# Disorder localisation length of a long array of coupled resonators

## Statement

An array of identical, undamped resonators has nearest-neighbour coupling stiffness $k_c$. Independent random errors of zero mean and variance $s^2$ are added to the modal stiffnesses of the resonators. Let $q$ be the phase advance per site that the error-free array has at angular frequency $\omega$. The vibration amplitude then decays exponentially along the array, at the rate per site

$$
g=\frac{s^2}{8k_c^2\sin^2 q}\qquad\text{to leading order in } s/k_c ,
$$

and the localisation length is $\ell=1/g$ sites. The rate refers to amplitude, and logarithms are natural. The phase advance $q$ lies in $(0,\pi)$ and is held fixed, away from the band edges $0$ and $\pi$ and from the band centre $\pi/2$, while $s/k_c\to0$.

For disks vibrating in their radial breathing mode, with independent relative radius errors of standard deviation $\eta$, the formula holds with $s=2m\omega^2\eta$, where $m$ is the mean modal mass.

## Premises

1. Each resonator keeps one coordinate $u_n$, with modal mass $m$ and modal stiffness $k_0+\kappa_n$. The coupling springs are massless and identical, and each stores the energy $\tfrac12k_c(u_n-u_{n+1})^2$ with $k_c>0$.
2. The errors are $\kappa_n=s\,\xi_n$. The $\xi_n$ are independent and identically distributed, with zero mean, unit variance, a bounded density and a bound $|\xi_n|\le B$.
3. Motion is linear, undamped and harmonic at angular frequency $\omega$.

## Proof

### 1. Recursion along the array

The equation of motion of site $n$ is

$$
(k_0+\kappa_n-m\omega^2)u_n+k_c(2u_n-u_{n+1}-u_{n-1})=0 .
$$

With $\kappa_n=0$, the trial solution $u_n=e^{iqn}$ gives the dispersion relation

$$
m\omega^2=k_0+2k_c(1-\cos q).
$$

This defines $q$. Inserting it into the equation with errors and dividing by $k_c$ yields

$$
u_{n+1}+u_{n-1}=(2\cos q+\varepsilon_n)u_n,\qquad \varepsilon_n=\kappa_n/k_c .
$$

In matrix form,

$$
\begin{pmatrix}u_{n+1}\\u_n\end{pmatrix}=T(\varepsilon_n)\begin{pmatrix}u_n\\u_{n-1}\end{pmatrix},\qquad
T(\varepsilon)=\begin{pmatrix}2\cos q+\varepsilon&-1\\1&0\end{pmatrix},\qquad \det T=1 .
$$

### 2. Existence and meaning of the rate

Furstenberg's theorem applies to products of independent, identically distributed matrices of determinant one with integrable $\ln\|T\|$. It requires that the group they generate be non-compact and leave no finite set of directions invariant. Here $\ln\|T\|$ is bounded because the errors are bounded. For two different error values,

$$
T(\varepsilon)T(\varepsilon')^{-1}=\begin{pmatrix}1&\varepsilon-\varepsilon'\\0&1\end{pmatrix},\qquad
T(\varepsilon')^{-1}T(\varepsilon)=\begin{pmatrix}1&0\\\varepsilon'-\varepsilon&1\end{pmatrix}.
$$

Powers of either shear are unbounded, so the group is non-compact. A finite set of directions invariant under the first shear can contain only the direction $(1,0)$, since every other direction has an infinite orbit. In the same way, the second shear permits only $(0,1)$. No non-empty finite set satisfies both conditions.

The theorem therefore gives a number $g>0$ such that, from any fixed non-zero starting pair $(u_1,u_0)$, the solution grows with probability one as

$$
\lim_{N\to\infty}\frac1N\ln\sqrt{u_{N+1}^2+u_N^2}=g .
$$

Because $\det T=1$, the two Lyapunov exponents add to zero and are $g$ and $-g$. By Oseledets' theorem, with probability one there is a single starting direction, dependent on the errors, whose solution decays at rate $g$. All other directions give growth at rate $g$.

**Driven array.** Let site $0$ of a half-infinite array have a prescribed non-zero amplitude. The fixed starting pair $(1,0)$, which has $u_0=0$, grows with probability one. The decaying direction therefore has $u_0\ne0$ and can be scaled to the prescribed amplitude. The unique response of finite energy decays at rate $g$.

**Free modes.** Take an array infinite in both directions.

- At each fixed $\lambda=m\omega^2$, the alternative of growth or decay holds towards both ends with probability one. By Fubini's theorem it then holds, with probability one, for all $\lambda$ outside a set of zero length.
- Changing $\kappa_0$ or $\kappa_1$ alters finitely many invertible transfer matrices, so it leaves this exceptional set unchanged.
- By the spectral averaging theorem, the spectral measure of site $0$, averaged over $\kappa_0$ with its bounded density, gives zero weight to every set of zero length. The same holds for site $1$ and $\kappa_1$.
- The recursion generates all sites from these two, so the exceptional set has zero spectral weight with probability one.
- For spectrally almost every $\lambda$ there is a solution bounded by a power of $|n|$. Such a solution cannot grow exponentially, so it decays at rate $g(\lambda)$ towards both ends and is a mode.

Every mode frequency carries positive spectral weight and thus lies outside the exceptional set. The growth rate $g$ of the recursion is therefore also the decay rate of the modes. It remains to calculate $g$.

### 3. Amplitude and phase

Take a real solution from a fixed non-zero starting pair and define

$$
w_n=u_n-e^{-iq}u_{n-1}.
$$

Its squared modulus is $|w_n|^2=u_n^2-2\cos q\,u_nu_{n-1}+u_{n-1}^2$. This quadratic form is positive definite for $\sin q\neq0$, so $|w_n|$ grows at the same rate $g$ as the solution. The recursion gives

$$
w_{n+1}=(2\cos q+\varepsilon_n)u_n-u_{n-1}-e^{-iq}u_n=e^{iq}w_n+\varepsilon_nu_n .
$$

Since $e^{iq}w_n=e^{iq}u_n-u_{n-1}$, its imaginary part is $u_n\sin q$. Write $e^{iq}w_n=r_ne^{i\varphi_n}$ with $r_n=|w_n|$. Then $u_n=r_n\sin\varphi_n/\sin q$, and

$$
w_{n+1}=r_ne^{i\varphi_n}\left(1+a_n\sin\varphi_n\,e^{-i\varphi_n}\right),\qquad a_n=\frac{\varepsilon_n}{\sin q}.
$$

The squared modulus gives the amplitude step:

$$
\frac{r_{n+1}^2}{r_n^2}=1+a_n\sin2\varphi_n+a_n^2\sin^2\varphi_n .
$$

For the phase, use $e^{2i\arg z}=z/\bar z$ and the extra factor $e^{iq}$ in the definition of $\varphi_{n+1}$. For $p=1,2$,

$$
e^{2ip\varphi_{n+1}}=e^{2ipq}e^{2ip\varphi_n}\left(\frac{1+a_n\sin\varphi_n\,e^{-i\varphi_n}}{1+a_n\sin\varphi_n\,e^{i\varphi_n}}\right)^{p}.
$$

### 4. Expansion of the growth per site

Let $\delta=s/(k_c\sin q)$. Then $a_n$ has zero mean, variance $\delta^2$ and the bound $|a_n|\le B\delta$. Take $\delta$ so small that $|a_n|\le\tfrac12$. The modulus $|1+a_n\sin\varphi_ne^{-i\varphi_n}|$ is then at least $\tfrac12$, and the logarithm can be expanded with a remainder uniform in $\varphi_n$:

$$
\ln\frac{r_{n+1}}{r_n}=\frac{a_n}{2}\sin2\varphi_n+\frac{a_n^2}{2}\left(\sin^2\varphi_n-\tfrac12\sin^22\varphi_n\right)+O(\delta^3).
$$

The identities $\sin^2\varphi=\tfrac12(1-\cos2\varphi)$ and $\sin^22\varphi=\tfrac12(1-\cos4\varphi)$ turn the second-order term into

$$
\frac{a_n^2}{8}\left(1-2\cos2\varphi_n+\cos4\varphi_n\right).
$$

The phase $\varphi_n$ depends on the errors at sites $1$ to $n-1$ and is thus independent of $a_n$. Taking the expectation $\langle\cdot\rangle$ removes the linear term and leaves

$$
\left\langle\ln\frac{r_{n+1}}{r_n}\right\rangle=\frac{\delta^2}{8}\left(1-2\langle\cos2\varphi_n\rangle+\langle\cos4\varphi_n\rangle\right)+O(\delta^3).
$$

### 5. The phase averages

Expanding the phase step to first order gives

$$
e^{2ip\varphi_{n+1}}=e^{2ipq}e^{2ip\varphi_n}\left(1-2ip\,a_n\sin^2\varphi_n+O(\delta^2)\right).
$$

The linear term again has zero expectation, so

$$
\langle e^{2ip\varphi_{n+1}}\rangle=e^{2ipq}\langle e^{2ip\varphi_n}\rangle+O(\delta^2).
$$

Average this over $n=1,\dots,N$ and set $A_p=\frac1N\sum_{n=1}^N\langle e^{2ip\varphi_n}\rangle$. The average of the left side differs from $A_p$ by two end terms of total size at most $2/N$. Hence

$$
(1-e^{2ipq})A_p=O(\delta^2)+O(1/N).
$$

Because $|1-e^{2ipq}|=2|\sin pq|$,

$$
|A_p|\le\frac{C}{|\sin pq|}\left(\delta^2+\frac1N\right),\qquad p=1,2,
$$

with a constant $C$ independent of $N$ and $\delta$. For $p=1$ the divisor vanishes at the band edges. For $p=2$ it vanishes at the band centre $q=\pi/2$ as well, where this relation leaves the average of $\cos4\varphi_n$ undetermined. These are the points excluded in the statement.

### 6. The rate

The logarithmic steps are bounded, so the almost sure growth rate is also the limit of the expected one:

$$
g=\lim_{N\to\infty}\frac1N\sum_{n=1}^{N}\left\langle\ln\frac{r_{n+1}}{r_n}\right\rangle .
$$

Inserting the result of step 4 and the bound on $A_1$ and $A_2$ gives

$$
g=\frac{\delta^2}{8}+O(\delta^3)=\frac{s^2}{8k_c^2\sin^2q}+O(\delta^3).
$$

This proves the stated rate. $\blacksquare$

## Radius errors in a disk array

Consider polysilicon disks of equal thickness, density and elastic constants, joined edge to edge by identical massless springs along the line of centres. Each disk is described by plane-stress elasticity and keeps its radial breathing mode, with free-edge mode shape $f$ and $f(1)=1$.

**Coordinate.** Let $d_n$ be the outward edge displacement of disk $n$. When two neighbours expand, the spring between them shortens by $d_n+d_{n+1}$. Setting $d_n=(-1)^nu_n$ gives

$$
\tfrac12k_c(d_n+d_{n+1})^2=\tfrac12k_c(u_n-u_{n+1})^2,
$$

which is the coupling energy of premise 1.

**Scaling with radius.** The displacement at distance $r$ from the centre of a disk of radius $R$ is $d\,f(r/R)$.

- The modal mass is the integral of $f^2$ over the area, times density and thickness. It is proportional to $R^2$.
- The strains are proportional to $d/R$, so the strain energy density is proportional to $d^2/R^2$. Integration over an area proportional to $R^2$ makes the modal stiffness $k_0$ independent of $R$.

A radius error therefore enters as a mass error. With radius $R(1+\rho_n)$ and nominal modal mass $m_0$,

$$
m_n=m_0(1+\rho_n)^2 .
$$

Let the $\rho_n$ be independent and uniformly distributed on $[-b,b]$. Their variance is $\eta^2=b^2/3$, and the mean mass is $m=m_0(1+\eta^2)$. The variance of the mass is

$$
\langle(m_n-m)^2\rangle=m_0^2\left(4\eta^2+\tfrac45\eta^4\right)=4m^2\eta^2\left(1+O(\eta^2)\right).
$$

**Equivalent stiffness error.** At fixed $\omega$, the term $k_0-m_n\omega^2$ equals $k_0+\kappa_n-m\omega^2$ with

$$
\kappa_n=-(m_n-m)\omega^2 .
$$

These $\kappa_n$ are independent, bounded and of zero mean, with $s=2m\omega^2\eta$ to leading order. Steps 1 to 6 for the driven array then apply unchanged. Inserting the dispersion relation gives

$$
\frac{s}{k_c}=2\eta\left[\frac{k_0}{k_c}+2(1-\cos q)\right],\qquad
g=\frac{\eta^2}{2\sin^2q}\left[\frac{k_0}{k_c}+2(1-\cos q)\right]^2 .
$$

## Numerical illustration

A model disk-array filter has disks of nominal radius 20000 nm. Their lithographic radius errors are independent and uniformly distributed, with standard deviation 10 nm. The coupling ratio is assumed to be $k_c/k_0=$ 0.005. The first disk is driven at the frequency for which $q=$ 1.1 rad.

1. The relative radius error is $\eta=$ 5.00 × 10⁻⁴.
2. The equivalent stiffness error is $s/k_c=$ 0.201.
3. The largest possible $|a_n|$ is 0.391, which satisfies the bound $|a_n|\le\tfrac12$ used in step 4.
4. The leading-order decay rate is $g=$ 0.00636 per disk.
5. The localisation length is $\ell=1/g=$ 157 disks.

Over 300 disks the exponential factor $e^{-ng}$ of the amplitude is 0.148, which corresponds to an attenuation of 16.6 dB. These values belong to the model with its assumed coupling ratio.

The localisation length $\ell$ from the leading-order formula is plotted against the phase advance $q$ for radius errors of standard deviation 5 nm and 10 nm, with the nominal radius held at 20000 nm and $k_c/k_0$ at 0.005. Both curves fall from the neighbourhood of the band centre, a point at which the formula itself does not apply, towards either side. Halving the radius error quadruples $\ell$, which lifts it from below the array length of 300 disks to above it throughout the plotted range.

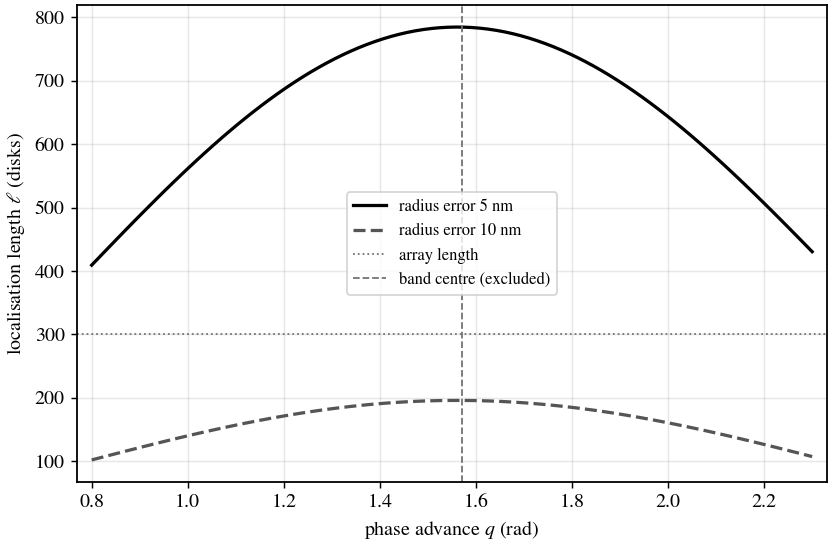

